Augmented valence density and charge conservation: rutile TiO₂ with Ti semicore states

PROBLEM

The tetragonal cell of rutile holds two Ti atoms, at the corner and the body centre, and four O atoms. Lattice constants: a = 4.59308 Å, c = 2.95889 Å (compiled values at 295 K, listed by Burdett 1987).

Ti is described by an ultrasoft pseudopotential with the semicore 3s and 3p shells in the valence. Its reference configuration is 3s² 3p⁶ 3d² 4s², with 12 electrons. O has 6 valence electrons and is taken as norm-conserving, without augmentation functions. The neutral cell has N = 48 valence electrons.

Model Ti atom. Each angular momentum l sees its own Coulomb potential, with assumed charge numbers Z = 10 for s, 9 for p and 8 for d. The assumed cutoff radius is r_c = 2.0 a₀ = 1.06 Å, where a₀ is the Bohr radius.

The all-electron partial waves are u_i = R_i(r) Y_lm, with real orthonormal spherical harmonics. The index i stands for shell and m. With principal quantum number ν, κ = 2Z/(νa₀) and y = κr, the normalised radial functions are

R_3s = κ^(3/2) (y² − 6y + 6) e^(−y/2) / (6√2)
R_4s = κ^(3/2) (y³ − 12y² + 36y − 24) e^(−y/2) / (24√2)
R_3p = κ^(3/2) y(y − 4) e^(−y/2) / 12
R_3d = κ^(3/2) y² e^(−y/2) / (12√5)

Sign convention: the outermost lobe is positive.

The pseudo partial waves are v_i = T_i(r) Y_lm. For r ≥ r_c, T_i = R_i. For r < r_c,

T_i = x^l (A_i + B_i x²), x = r/r_c,

with value and slope continuous at r_c. No condition is put on the norm.

Crystal. The smooth Bloch states φ_n have occupations f_n. With projectors β_i dual to the v_i, the occupation matrix of a Ti site is

ρ_ij = Σ_n f_n ⟨φ_n|β_i⟩⟨β_j|φ_n⟩.

Its elements between equal l and m, summed over m, have these assumed values on both Ti sites:

ρ(3s,3s) = 2.0, ρ(4s,4s) = 0.4, ρ(3s,4s) = ρ(4s,3s) = 0.1,
ρ(3p,3p) = 6.0, ρ(3d,3d) = 2.5.

Tasks.
(a) Construct the projectors. Derive the augmented density and show that it integrates to N.
(b) Show that it equals the all-electron valence density in the reference atom.
(c) Compute the augmentation charges of the model.
(d) Evaluate the charge balance of the reference atom and of the state (v_3s + v_4s)/√2.
(e) Find the smooth and augmentation charges of the rutile cell and their mean densities.
(f) Replace the augmentation functions by smooth ones of equal integral. What is preserved?

SOLUTION

Conventions. Densities are number densities, and charges are counted in electrons. The label n covers band and wave vector. The f_n include spin and Brillouin-zone weight, so Σ_n f_n = N. Brackets between Bloch states are integrals over one cell; brackets with a projector are integrals over its sphere.

(a) Augmented density and sum rule

Spheres. The Ti–Ti distances to compare are c, a and ½√(2a² + c²) = 3.57 Å. The shortest is c, which exceeds 2r_c = 2.12 Å. The Ti spheres do not overlap and can be treated one at a time.

Projectors. Define the overlaps inside one sphere,

W_ij = ∫_(r<r_c) u_i u_j d³r, P_ij = ∫_(r<r_c) v_i v_j d³r.

Both are Gram matrices of linearly independent real functions, hence symmetric and positive definite. Choose

β_i = Σ_j (P⁻¹)_ij v_j for r < r_c, β_i = 0 outside.

Then

⟨β_i|v_k⟩ = Σ_j (P⁻¹)_ij P_jk = δ_ik. (1)

One state. Let b_i = ⟨β_i|φ⟩. Inside the sphere write

φ = Σ_i b_i v_i + ξ.

By (1) the remainder ξ is orthogonal to every β_i, and so to every v_i within the sphere. The all-electron state is obtained by replacing each v_i with u_i:

ψ = Σ_i b_i u_i + ξ inside, ψ = φ outside.

Define the augmentation functions

Q_ij(r) = u_i(r) u_j(r) − v_i(r) v_j(r),

which vanish for r ≥ r_c. Square ψ and φ and subtract. The terms |ξ|² cancel:

|ψ|² = |φ|² + Σ_ij b_i* b_j Q_ij + 2 Re[ξ* Σ_i b_i (u_i − v_i)]. (2)

If the partial waves span φ inside the sphere, ξ = 0 and the last term vanishes. The ultrasoft density of a state is defined as the first two terms of (2), for any ξ.

All states. Multiply by f_n and sum. Since b_i* b_j = ⟨φ_n|β_i⟩⟨β_j|φ_n⟩, the coefficient of Q_ij is ρ_ij. With Ti sites I at positions τ_I,

n(r) = Σ_n f_n |φ_n(r)|² + Σ_I Σ_ij ρ_ij^I Q_ij(r − τ_I). (3)

The first term is the smooth density, the second the augmentation density. Bloch phases cancel in b_i* b_j, so ρ^I is the same on sites related by a lattice translation, and n(r) is periodic.

Overlap operator. Define

q_ij = ∫ Q_ij d³r = W_ij − P_ij, (4)

S = 1 + Σ_I Σ_ij q_ij |β_i^I⟩⟨β_j^I|. (5)

For ξ = 0, integration of (2) gives ⟨ψ|ψ⟩ = ⟨φ|S|φ⟩. The all-electron normalisation therefore becomes

⟨φ_n|S|φ_n⟩ = 1, (6)

and this condition is imposed on every smooth state.

It can be met for any nonzero φ. A sphere contributes b†Pb + ∫|ξ|² d³r to ⟨φ|φ⟩, and (5) adds b†(W − P)b. Thus

⟨φ|S|φ⟩ = ∫_outside |φ|² d³r + Σ_I [b†Wb + ∫_sphere |ξ|² d³r]_I > 0.

Sum rule. Integrate (3) over one cell. By periodicity, each Ti site of the cell contributes one whole sphere:

∫_cell n d³r = Σ_n f_n ⟨φ_n|φ_n⟩ + Σ_I Σ_ij ρ_ij^I q_ij.

Insert the definition of ρ and collect the terms of each state:

∫_cell n d³r = Σ_n f_n [⟨φ_n|φ_n⟩ + Σ_I Σ_ij ⟨φ_n|β_i^I⟩ q_ij ⟨β_j^I|φ_n⟩].

The bracket is ⟨φ_n|S|φ_n⟩. By (6),

∫_cell n d³r = Σ_n f_n ⟨φ_n|S|φ_n⟩ = Σ_n f_n = N. (7)

The premises of (7) are the normalisation (6) and the use of the same q_ij in S and in ∫Q_ij d³r. The condition ξ = 0 was not used.

(b) Reference atom

Each occupied smooth state is one of the v_i. By (1) its projections are b_j = δ_ji, so ξ = 0 and ρ_ij = f_i δ_ij. Equation (3) becomes

n = Σ_i f_i v_i² + Σ_i f_i (u_i² − v_i²) = Σ_i f_i u_i². (8)

This is the all-electron valence density at every point. Premises: dual projectors, all occupied states among the partial waves, and unpseudised Q_ij.

These states also satisfy (6). The u_i are orthonormal: different l or m through the Y_lm, and 3s and 4s as eigenfunctions of one Hamiltonian with different energies. Since u_i = v_i outside the sphere,

⟨v_i|v_j⟩ = δ_ij − q_ij, ⟨v_i|S|v_j⟩ = δ_ij. (9)

(c) Augmentation charges

The angular integral makes W, P and q vanish unless both indices have the same l and m, and makes them independent of m. What remains is a 2 × 2 block for s and one number each for p and d.

Matching at r_c requires A + B = R(r_c) and lA + (l + 2)B = r_c R′(r_c). Hence

B = [r_c R′(r_c) − l R(r_c)]/2, A = R(r_c) − B.

Integrating T_i T_j r² from 0 to r_c term by term,

P_ij = r_c³ [A_i A_j/(2l + 3) + (A_i B_j + B_i A_j)/(2l + 5) + B_i B_j/(2l + 7)]. (10)

A and B have the unit a₀^(−3/2), so P is a pure number. So is W_ij, the integral of R_i R_j r² from 0 to r_c.

The 3d channel in detail. At the cutoff, y_c = κr_c = 10.67, and

R(r_c) = 0.2521 a₀^(−3/2),
r_c R′(r_c) = (2 − y_c/2) R(r_c) = -0.8405 a₀^(−3/2).

With the lower incomplete gamma function γ,

W = γ(7, y_c)/6! = 0.9066.

Equation (10) with l = 2 gives P = 0.2005, so q = 0.7061.

The same steps for all shells give the coefficients, in a₀^(−3/2):

3s: A = 0.8053, B = -0.5374
4s: A = -0.0089, B = 0.3107
3p: A = 0.9472, B = -0.6557
3d: A = 0.9245, B = -0.6724

and the overlaps:

(3s,3s): W = 0.9175, P = 0.6746, q = 0.2430
(4s,4s): W = 0.2280, P = 0.1017, q = 0.1262
(3s,4s): W = -0.2020, P = 0.1981, q = -0.4001
(3p,3p): W = 0.8862, P = 0.3980, q = 0.4882
(3d,3d): W = 0.9066, P = 0.2005, q = 0.7061

The s block has det P = 0.0294 > 0, so its two projectors exist. By (9), the pseudo 3s and 4s waves have the plain overlap −q(3s,4s) = 0.4001, although they are orthogonal with respect to S.

(d) Charge balance in the atom

Occupy the m states of each shell equally. With Σ_m Y_lm² = (2l + 1)/(4π), the smooth density is

n_smooth = (2T_3s² + 2T_4s² + 6T_3p² + 2T_3d²)/(4π).

The all-electron density is the same expression with R in place of T. Radial integration of n_smooth gives 6.920 electrons. The augmentation charge is

2q(3s,3s) + 2q(4s,4s) + 6q(3p,3p) + 2q(3d,3d) = 5.080 electrons.

Their sum is 12.000 electrons, as (7) requires.

Pointwise check of (8), all densities in a₀⁻³:

r = 0: smooth 0.1032, augmentation 33.4225, all-electron 33.5257
r = r_c/4: smooth 0.1198, augmentation 0.5762, all-electron 0.6960
r = r_c/2: smooth 0.1513, augmentation 0.3682, all-electron 0.5196
r = 3r_c/4: smooth 0.1495, augmentation 0.1390, all-electron 0.2885

In each line the first two entries add to the third, up to rounding.

Mixed state. Put one electron in φ = (v_3s + v_4s)/√2. By (9) it satisfies (6). Both projections equal 1/√2, so all four elements of the s block of ρ equal 1/2. Then

augmentation charge = [q(3s,3s) + q(4s,4s)]/2 + q(3s,4s) = -0.2155,
smooth charge = ⟨φ|φ⟩ = 1.2155.

The sum is 1. Here the augmentation charge is negative and the smooth norm exceeds 1. Dropping the off-diagonal Q_ij from (3) would give this state 1 − q(3s,4s) = 1.4001 electrons. The cross terms between semicore and valence s waves are thus needed for charge conservation.

(e) The rutile cell

Elements of ρ between different l or m multiply functions Q_ij of zero integral. They move charge within a sphere and add none. The given m sums therefore fix the augmentation charge of one Ti site, in electrons:

3s: ρ(3s,3s) q(3s,3s) = 0.486
4s: ρ(4s,4s) q(4s,4s) = 0.050
3s–4s: 2ρ(3s,4s) q(3s,4s) = -0.080
3p: ρ(3p,3p) q(3p,3p) = 2.929
3d: ρ(3d,3d) q(3d,3d) = 1.765
Sum: 5.151

The diagonal semicore terms, 3s and 3p, supply 66.3 % of this sum.

The cell has two Ti sites, and O adds no augmentation. With (7),

N_aug = 2 × 5.151 = 10.30 electrons,
N_smooth = Σ_n f_n ⟨φ_n|φ_n⟩ = N − N_aug = 37.70 electrons.

The cell volume is Ω = a²c = 62.42 Å³. The mean densities, which are the G = 0 Fourier components of the terms of (3), are

smooth: N_smooth/Ω = 0.6039 Å⁻³,
augmentation: N_aug/Ω = 0.1650 Å⁻³,
total: N/Ω = 0.7690 Å⁻³.

The augmentation carries 21.5 % of the valence charge. The ionic charges add to +Ne, with e the elementary charge, so the smooth density alone would leave each cell with a net charge of +10.30 e.

The total N/Ω follows from the electron count and the lattice constants. Its division into smooth and augmentation parts rests on the assumed Z, r_c and ρ, and is a result of the model.

(f) Pseudised augmentation functions

Keep the states fixed and replace Q_ij by q_ij g(r), with

g(r) = 105 (1 − x²)²/(32π r_c³) for r < r_c, g = 0 outside.

The integral of x²(1 − x²)² from 0 to 1 is 1/3 − 2/5 + 1/7 = 8/105, so ∫g d³r = 1. Every q_ij is unchanged. Hence S, the normalisation (6) and the sum rule (7) are unchanged: the atom keeps 12 electrons and the cell keeps 48.

The cancellation in (8) needed Q_ii = u_i² − v_i² at each point, and it is lost. At the nucleus of the reference atom, g(0) = 0.1306 a₀⁻³, and the density becomes

n_smooth(0) + 5.080 × g(0) = 0.766 a₀⁻³,

against the all-electron value 33.5 a₀⁻³. Equal integrals of the augmentation functions suffice to conserve the charge; with the unpseudised Q_ij the reference atom also recovers its all-electron valence density point by point.

Where in the sphere does each kind of augmentation put its charge? The plot shows the radial density 4πr²n of the reference atom from the nucleus to r_c = 2.0 a₀, where the three curves meet: the smooth density alone, with the unpseudised Q_ij added, and with q_ij g(r) added. Both augmented curves enclose the same area, 5.080 electrons more than the smooth one, but the Q_ij restore the inner structure of the all-electron density, whereas g(r) gives a single broad hump.

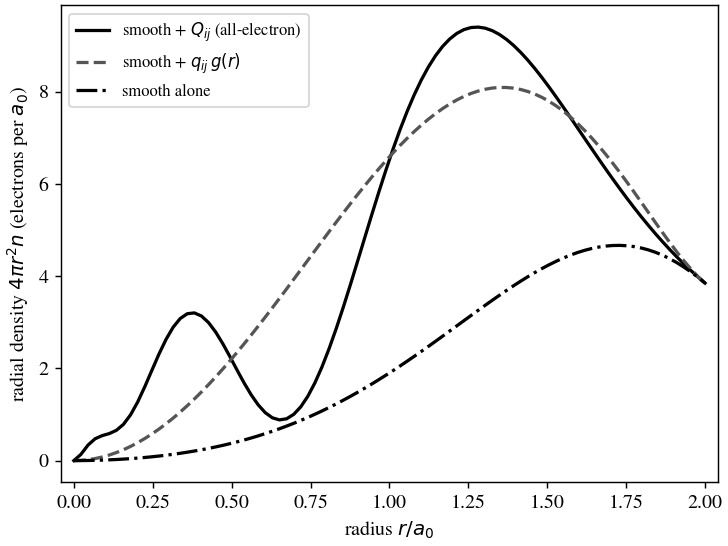

